# Scallop depth from cycle pitch and undercut radius

A via hole is etched into silicon in repeated cycles, and each cycle hollows out a ring in the sidewall. The task is to find the depth of the resulting ripples from two lengths: the pitch $p$ between cycles and the radius $r$ of each hollow. Pause at each **Predict** and write down an answer before reading on.

## Premises and conventions

The hole is symmetric about a vertical axis. Let $\rho$ be the distance from that axis and $z$ the depth into the wafer. In a section containing the axis, the model is as follows.

1. The arc centres lie on one vertical line, $\rho=R_c$ with $R_c>0$, at depths $z_n=np$ for $n=0,1,\dots,N$, where $N\ge 1$.
2. Cycle $n$ removes all silicon within a distance $r$ of its centre $(R_c,z_n)$. The radius $r$ is the same in every cycle.
3. The core $\rho\le R_c$ is removed for $0\le z\le Np$. No other silicon is removed in this depth range.
4. The pitch satisfies $0<p<2r$.

Measure the wall position outward from the line of centres:

$$x=\rho-R_c .$$

The wall is considered between the first and last centres, $0\le z\le Np$. The **scallop depth** $s$ is the largest wall position minus the smallest. It is a peak-to-valley distance measured horizontally. The silicon ridges point towards the axis, so they sit at the smallest $x$.

## Step 1: the reach of one cycle

**Predict:** at depth $z$, how far outward does cycle $n$ remove silicon?

A point at position $x$ and depth $z$ is removed by cycle $n$ if

$$x^2+(z-np)^2\le r^2 .$$

For $|z-np|\le r$, the outward reach is therefore

$$x_n(z)=\sqrt{r^2-(z-np)^2}.$$

For $|z-np|>r$ the inequality has no real solution, and the cycle removes nothing at that depth.

## Step 2: combining the cycles

**Predict:** where several cycles reach the same depth, which one sets the final wall?

Outside the line of centres, each such cycle removes an interval $0\le x\le x_n(z)$. All these intervals start at $x=0$, so their union is a single interval ending at the largest reach. The wall is at

$$w(z)=\max_n x_n(z),$$

where the maximum runs over the cycles that reach depth $z$.

There is at least one such cycle. Neighbouring centres are $p$ apart, so any depth between the first and last centres lies within $p/2$ of some centre. Premise 4 gives $p/2<r$, which puts that depth within the centre's reach.

## Step 3: the nearest centre wins

The reach $\sqrt{r^2-(z-np)^2}$ decreases as the vertical distance $|z-np|$ grows. The largest reach therefore belongs to the nearest centre. Let $u$ be the signed vertical distance from that centre. Then

$$w=\sqrt{r^2-u^2},\qquad |u|\le \frac p2 .$$

At $|u|=p/2$ between two centres, both are equally near and their arcs meet. This can be checked by equating the reaches of neighbouring arcs, with $u$ measured from the upper centre:

$$r^2-u^2=r^2-(u-p)^2
\quad\Longrightarrow\quad 0=p^2-2pu
\quad\Longrightarrow\quad u=\frac p2 .$$

## Step 4: the two extremes

**Predict:** at which values of $u$ is the wall farthest out, and where is it farthest in?

Since $w$ decreases with $|u|$, its maximum is at $u=0$, level with a centre:

$$w_{\max}=r .$$

Its minimum is at $|u|=p/2$, midway between two centres:

$$w_{\min}=\sqrt{r^2-\frac{p^2}{4}} .$$

The second value also follows from a right triangle. Its hypotenuse is the arc radius $r$, its vertical leg is half the pitch, and its horizontal leg is $w_{\min}$.

Subtracting the two positions gives the result:

$$\boxed{\,s=r-\sqrt{r^2-\frac{p^2}{4}}\,},\qquad 0<p<2r .$$

The position $R_c$ has cancelled, because both extremes are measured from the same line. For given $p$ and $r$, the scallop depth does not depend on the via diameter.

## Step 5: a form that shows the trends

**Predict:** if the pitch is held fixed and the radius is increased, do the scallops deepen or flatten?

Multiply and divide $s$ by $r+\sqrt{r^2-p^2/4}$. The numerator becomes

$$r^2-\left(r^2-\frac{p^2}{4}\right)=\frac{p^2}{4},$$

so that

$$s=\frac{p^2/4}{r+\sqrt{r^2-p^2/4}} .$$

At fixed $p$, the denominator grows with $r$, so the scallops flatten. At fixed $r$, a larger $p$ raises the numerator and lowers the denominator, so the scallops deepen.

## Step 6: the small-pitch form

**Predict:** what does the denominator approach when $p$ is much less than $r$?

The square root approaches $r$, so the denominator approaches $2r$. This gives

$$s\approx s_0=\frac{p^2}{8r}\qquad (p\ll r).$$

To justify the approximation, form the ratio

$$\frac{s}{s_0}=\frac{2}{1+\sqrt{1-p^2/(4r^2)}} .$$

It tends to 1 as $p/r\to0$.

**Predict:** does $s_0$ lie above or below $s$?

For $0<p<2r$, the square root in the denominator of Step 5 lies strictly between $0$ and $r$. The whole denominator lies between $r$ and $2r$, and hence

$$\frac{p^2}{8r}<s<\frac{p^2}{4r}.$$

The small-pitch form underestimates the depth. To find by how much, rearrange the boxed result as $r-s=\sqrt{r^2-p^2/4}$ and square both sides:

$$r^2-2rs+s^2=r^2-\frac{p^2}{4}
\quad\Longrightarrow\quad
\frac{p^2}{4}=s(2r-s).$$

Dividing by $2r$ gives

$$s_0=\frac{p^2}{8r}=s\left(1-\frac{s}{2r}\right),$$

and the fractional shortfall is

$$\frac{s-s_0}{s}=\frac{s}{2r}.$$

The upper bound on $s$ makes this shortfall smaller than $p^2/(8r^2)$, so it vanishes as $p/r\to0$.

The two curves run together at small $p/r$ and then separate, with the full depth $s$ rising increasingly far above $s_0$. Both depths are plotted in units of $r$ against $p/r$, so the curves apply to any arc radius. Towards the limit $p=2r$, the full depth approaches $r$ while the small-pitch form approaches only $r/2$.

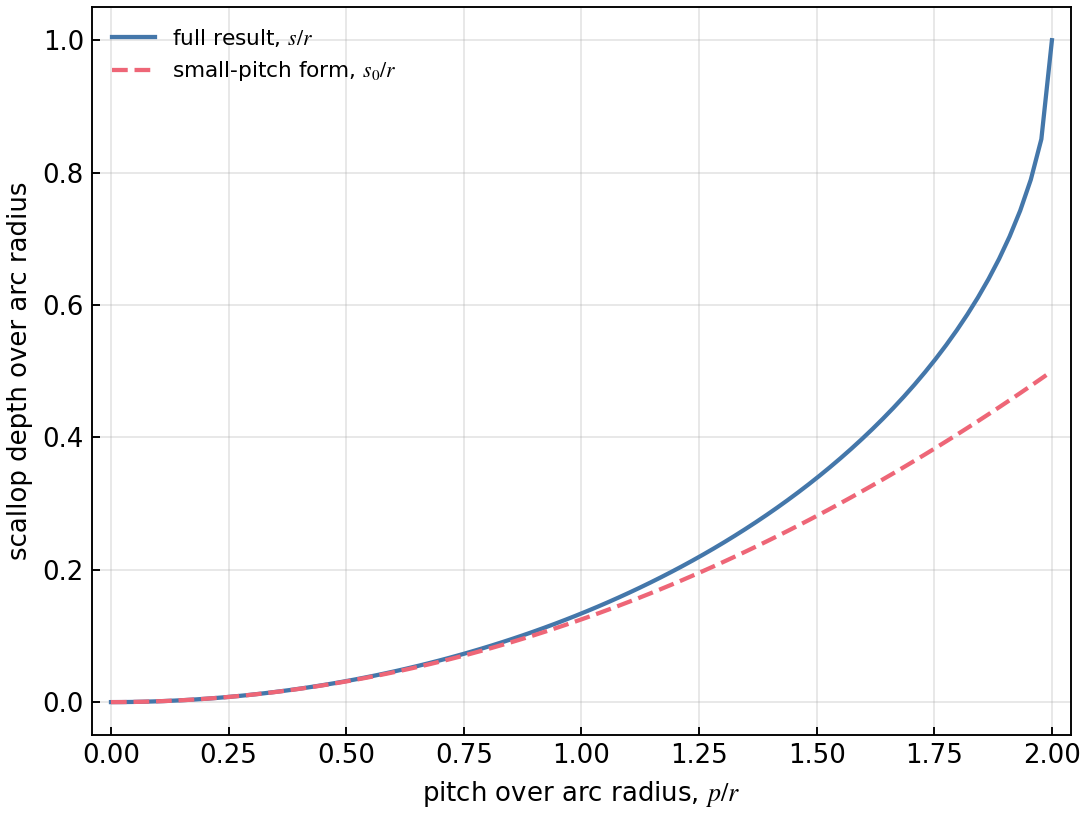

## Step 7: working backwards to the pitch

**Predict:** if $r$ and a target depth $s$ are specified, which earlier line gives the pitch without a new derivation?

The squared relation in Step 6 does. Taking the positive root gives

$$p=2\sqrt{s(2r-s)},\qquad 0<s<r .$$

The condition $s<r$ holds because the boxed formula gives $r-s=\sqrt{r^2-p^2/4}>0$. It excludes the other depth that satisfies the squared relation for the same pitch, $2r-s>r$.

## Numerical illustration

Take a pitch of 0.3 µm, an arc radius of 0.3 µm and a via diameter of 5 µm. The via diameter is defined here as the distance between opposite ridge tips.

**Predict:** with $p=r$, should the boxed formula or the small-pitch form be used?

The condition $p<2r$ holds, but $p\ll r$ does not. The boxed formula is therefore the one to use.

First find the ridge position relative to the line of centres:

$$w_{\min}=\sqrt{r^2-\frac{r^2}{4}}=\frac{\sqrt3}{2}\,r .$$

This is 260 nm. The scallop depth follows as

$$s=r-w_{\min}=\left(1-\frac{\sqrt3}{2}\right)r ,$$

which is **40.2 nm**.

For comparison, the small-pitch form gives $s_0=r/8$, or 37.5 nm. It falls short by 6.70 % of $s$, in agreement with the fraction $s/(2r)$ from Step 6.

To place the scallops in the via, subtract $w_{\min}$ from the radius at the ridge tips. The line of centres is then at $R_c=$ 2.24 µm from the axis, which satisfies $R_c>0$. Each side of the via recedes by $s$ between ridges, so the widest diameter is $D+2s$, or 5.08 µm.